\section*{Collective diffusion in the site-exclusion lattice gas: the assumption of no interaction between neighbours}

\subsection*{Statement}

Adatoms occupy the sites of a square lattice with spacing $a$, at most one per site. An isolated adatom hops at the total rate $\Gamma$, that is $\Gamma/4$ to each of its four nearest neighbours. If exclusion is the sole effect of one adatom on another, the collective diffusion coefficient is
\begin{equation}
D_0=\frac{\Gamma a^2}{4}
\label{eq:D0}
\end{equation}
at every coverage $\theta$ between 0 and 1. The assumption examined here is that adatoms on neighbouring sites do not interact.

Let each occupied nearest-neighbour pair cost the energy $w$, positive for repulsion, and let $g=w/(k_{\mathrm B}T)$. Let a fraction $\lambda$ of the interaction energy, $0\le\lambda\le 1$, act at the saddle point of a hop, as defined in Eq.~(\ref{eq:saddle}). Then, to first order in $g$,
\begin{equation}
D_c=\frac{\Gamma a^2}{4}\left[1+g\,\theta\,(8-5\theta-6\lambda)\right].
\label{eq:main}
\end{equation}
The coverage independence is lost at first order in the interaction, and the size of the change depends on the saddle point as well as on the pair energy.

\subsection*{Size for a nitrogen layer on a contact metal}

Consider a model of nitrogen adatoms on the (100) surface of a contact metal at 600 K. The adsorption sites form a square lattice, one monolayer means one adatom per site, and the coverage is 0.3 monolayer. The assumed parameters are a site spacing of 0.3 nm, a pair repulsion of 5 meV and an isolated-adatom hop rate of 1000 per second. They give $g=$ 0.0967 and $D_0=$ 22.5 nm$^2$/s.

The table lists the first-order relative changes for three positions of the saddle-point energy. The thermodynamic factor and the jump coefficient, defined below, are the two factors of $D_c$. Their relative changes add up to that of $D_c$; the entries are rounded separately.

\begin{center}
\begin{tabular}{ccccc}
\hline
$\lambda$ & thermodynamic & jump & change of & $D_c$ \\
 & factor (\%) & coefficient (\%) & $D_c$ (\%) & (nm$^2$/s) \\
\hline
0 & $8.1$ & $10.7$ & $18.9$ & 26.7 \\
1/2 & $8.1$ & $2.0$ & $10.2$ & 24.8 \\
1 & $8.1$ & $-6.7$ & $1.5$ & 22.8 \\
\hline
\end{tabular}
\end{center}

The correction is largest for $\lambda=0$, where the repulsion raises the initial energy but leaves the saddle-point energy unchanged. For $\lambda=1$ the jump coefficient falls while the thermodynamic factor rises, and the two changes nearly cancel: their sum is less than a quarter of either one in magnitude. These values belong to the model with the assumed parameters.

\subsection*{Conventions}

The occupation number $n_i$ is 1 if site $i$ is occupied and 0 if it is empty, and $\theta_i=\langle n_i\rangle$ is its mean. The lattice is large and periodic, all sites have the same adsorption energy, and the number of adatoms is conserved. The notation $j\sim i$ means that $j$ is a nearest neighbour of $i$. For such a pair, $b_{ij}$ is the number of occupied neighbours of $i$ other than $j$.

A hop from $i$ to the empty site $j$ starts with the interaction energy $w b_{ij}$ and ends with $w b_{ji}$. The saddle-point energy, measured from the energy of the adatom without neighbours, is taken as
\begin{equation}
E^{\ast}=E_0+\lambda w\,(b_{ij}+b_{ji}),
\label{eq:saddle}
\end{equation}
where $E_0$ is the barrier of an isolated adatom. The hop rate is proportional to the Boltzmann factor of the saddle-point energy minus the initial energy:
\begin{equation}
r_{ij}=\frac{\Gamma}{4}\exp\left\{g\left[(1-\lambda)b_{ij}-\lambda b_{ji}\right]\right\}.
\label{eq:rate}
\end{equation}
Since $E^{\ast}$ is the same for the forward and the reverse hop, these rates obey detailed balance.

The coefficient $D_c$ is defined by the decay rate $\kappa(q)=D_cq^2+O(q^4)$ of a weak coverage wave with wave number $q$. The expansion in $g$ is made first, at fixed time, and the limit of small $q$ is taken afterwards.

\subsection*{Where the assumption enters}

Gain and loss at site $i$ give, for any $g$,
\begin{equation}
\frac{d\theta_i}{dt}=\sum_{j\sim i}\left[\langle r_{ji}n_j(1-n_i)\rangle-\langle r_{ij}n_i(1-n_j)\rangle\right].
\label{eq:balance}
\end{equation}
Without interaction both rates equal $\Gamma/4$. The products $n_in_j$ then cancel, since
\begin{equation}
n_j(1-n_i)-n_i(1-n_j)=n_j-n_i .
\label{eq:cancel}
\end{equation}
What remains is a closed linear equation,
\begin{equation}
\frac{d\theta_i}{dt}=\frac{\Gamma}{4}\sum_{j\sim i}(\theta_j-\theta_i),
\label{eq:lattice}
\end{equation}
whatever the correlations between the adatoms. For a coverage that varies slowly from site to site, the sum becomes $a^2\nabla^2\theta$ at leading order, which proves Eq.~(\ref{eq:D0}).

The assumption therefore enters at the cancellation in Eq.~(\ref{eq:cancel}). It requires equal forward and reverse rates in each configuration of the surrounding adatoms. With $w\neq0$ the two rates differ whenever $b_{ij}\neq b_{ji}$, and products of occupation numbers survive.

\subsection*{Proof of the correction}

\textit{The state needed.} Expand Eq.~(\ref{eq:rate}) to first order in $g$. The term of order zero in Eq.~(\ref{eq:balance}) is still the closed expression in Eq.~(\ref{eq:lattice}), in any state. Changes of order $g$ in the correlations hence do not enter it. The term proportional to $g$ has to be averaged over the state without interaction, because a change of that state by order $g$ would contribute at order $g^2$.

Let $\theta_i=\theta+\delta_i$ with small $\delta_i$, and let $\pi$ be the probability distribution in which the sites are occupied independently with probability $\theta$. The state without interaction is
\begin{equation}
P=\pi\left[1+\sum_i\frac{\delta_i\,(n_i-\theta)}{\theta(1-\theta)}\right].
\label{eq:state}
\end{equation}
It solves the master equation for $g=0$. To see this, note that a hop exchanges the occupations of two neighbouring sites, and that exchanging equal occupations changes nothing. Thus $dP/dt$ is $\Gamma/4$ times the sum, over all neighbouring pairs, of $P$ after exchange minus $P$ before. The distribution $\pi$ depends on the total number of adatoms alone and is unchanged by an exchange. The sum over pairs obeys
\begin{equation}
\sum_{\mathrm{pairs}}(\delta_i-\delta_j)(n_j-n_i)=\sum_i n_i\sum_{j\sim i}(\delta_j-\delta_i),
\label{eq:exchange}
\end{equation}
so the form of Eq.~(\ref{eq:state}) is preserved and $\delta_i$ follows Eq.~(\ref{eq:lattice}). The initial state is taken to have this form up to terms of order $g$.

\textit{The averages.} For three different sites, Eq.~(\ref{eq:state}) gives
\begin{equation}
\langle n_i(1-n_j)n_k\rangle=\theta^2(1-\theta)+\theta(1-\theta)(\delta_i+\delta_k)-\theta^2\delta_j .
\label{eq:triple}
\end{equation}
Let $K_{ij}$ be the sum of $\delta_k$ over the three neighbours $k$ of $i$ other than $j$. Summing Eq.~(\ref{eq:triple}) over the neighbours counted by $b_{ij}$ and by $b_{ji}$, with the weights $1-\lambda$ and $-\lambda$, gives the order-$g$ part of the hop flux from $i$ to $j$. Its part linear in the perturbation, divided by $g\Gamma/4$, is
\begin{equation}
3(1-2\lambda)\left[\theta(1-\theta)\delta_i-\theta^2\delta_j\right]
+\theta(1-\theta)\left[(1-\lambda)K_{ij}-\lambda K_{ji}\right].
\label{eq:flux}
\end{equation}
Subtracting the reverse flux leaves
\begin{equation}
3(1-2\lambda)\theta(\delta_i-\delta_j)+\theta(1-\theta)(K_{ij}-K_{ji}).
\label{eq:net}
\end{equation}
The saddle-point fraction $\lambda$ has dropped out of the second term.

\textit{The decay rate.} Take $\delta_i=\varepsilon(t)\cos(qx_i)$, with $x$ along a lattice axis. Summed over the four neighbours $j$ of site $i$, the differences become
\begin{equation}
\sum_{j\sim i}(\delta_i-\delta_j)=2(1-\cos qa)\,\delta_i,
\label{eq:sum1}
\end{equation}
\begin{equation}
\sum_{j\sim i}(K_{ij}-K_{ji})=(4-2\cos qa-2\cos 2qa)\,\delta_i .
\label{eq:sum2}
\end{equation}
The two bonds perpendicular to $x$ contribute zero to both sums. Through first order in $g$ the amplitude decays at the rate
\begin{eqnarray}
\kappa(q)&=&\frac{\Gamma}{2}(1-\cos qa)
+\frac{g\Gamma\theta}{4}\Big[6(1-2\lambda)(1-\cos qa)\nonumber\\
&&{}+(1-\theta)(4-2\cos qa-2\cos 2qa)\Big].
\label{eq:kappa}
\end{eqnarray}
For small $q$ the first term tends to $\Gamma a^2q^2/4$, and the square bracket tends to $q^2a^2[3(1-2\lambda)+5(1-\theta)]$. Since $3(1-2\lambda)+5(1-\theta)=8-5\theta-6\lambda$, this is Eq.~(\ref{eq:main}). The diffusion tensor of the square lattice is symmetric and unchanged by a quarter turn, hence a multiple of the unit matrix, and $D_c$ is the same for all directions of the wave.

\subsection*{Thermodynamic and kinetic parts}

Let $\mu$ be the chemical potential of the adatoms. The thermodynamic factor $\phi$ and the jump coefficient $D_J$ are defined by
\begin{equation}
\phi=\theta\,\frac{\partial}{\partial\theta}\left(\frac{\mu}{k_{\mathrm B}T}\right),\qquad D_c=D_J\,\phi .
\label{eq:split}
\end{equation}
To first order in $g$, the free energy changes by the mean interaction energy in the state without interaction. There are two bonds per site, each with both ends occupied with probability $\theta^2$. Apart from a term linear in $\theta$, the free energy per site in units of $k_{\mathrm B}T$ is
\begin{equation}
f=\theta\ln\theta+(1-\theta)\ln(1-\theta)+2g\theta^2 .
\label{eq:free}
\end{equation}
Since $\mu/(k_{\mathrm B}T)$ is the derivative of the free energy with respect to $\theta$,
\begin{equation}
\phi=\theta\,\frac{\partial^2 f}{\partial\theta^2}=\frac{1}{1-\theta}\left[1+4g\theta(1-\theta)\right].
\label{eq:phi}
\end{equation}
Dividing Eq.~(\ref{eq:main}) by $\phi$ gives, to the same order,
\begin{equation}
D_J=(1-\theta)\frac{\Gamma a^2}{4}\left\{1+g\theta\left[(1-\theta)+3(1-2\lambda)\right]\right\}.
\label{eq:jump}
\end{equation}
At $g=0$ the blocking factor $1-\theta$ in $D_J$ cancels against $1/(1-\theta)$ in $\phi$. This is how a coverage-dependent jump coefficient yields a coverage-independent $D_c$. The corrections of order $g$ do not cancel in general.

\subsection*{Consequences}

For $\lambda\le1/2$ and $0<\theta<1$ the factor $8-5\theta-6\lambda$ is positive, so weak repulsion speeds up collective diffusion and weak attraction slows it down. For $\lambda=1$ the factor is $2-5\theta$ and changes sign at $\theta=2/5$. The coverage of the nitrogen model lies below this value, so its correction is positive for $\lambda=1$ too.

How does the position of the saddle-point energy change the effect of a weak repulsion as the layer fills? The figure shows the first-order relative change of $D_c$ against coverage for three values of $\lambda$, with the temperature held at 600 K and the pair repulsion at 5 meV. For $\lambda=0$ the change stays positive up to the full layer, for $\lambda=1/2$ it rises and returns to zero there, and for $\lambda=1$ it is slightly positive at low coverage and becomes strongly negative beyond $\theta=2/5$.

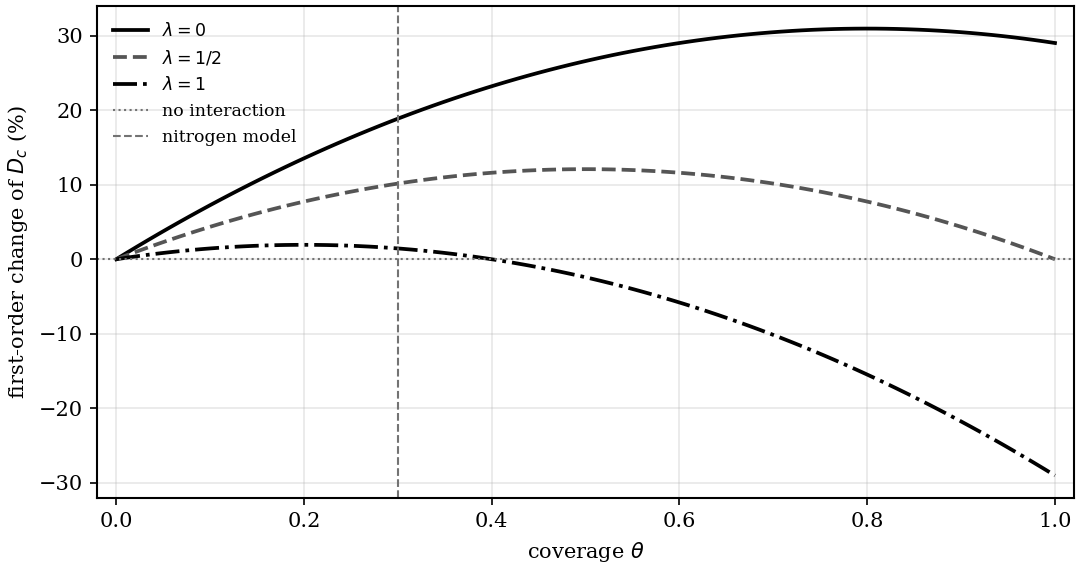

Equation~(\ref{eq:main}) also turns a tolerance into a bound on the pair energy. If the first-order change of $D_c$ is to stay below 5 percent in magnitude, then
\begin{equation}
|w|<\frac{\eta\,k_{\mathrm B}T}{\theta\,|8-5\theta-6\lambda|},
\label{eq:bound}
\end{equation}
where $\eta$ is the tolerance as a fraction. For the nitrogen model with $\lambda=0$ the bound is 1.33 meV, which is smaller than the assumed repulsion. At this tolerance the interaction has to be kept in that case.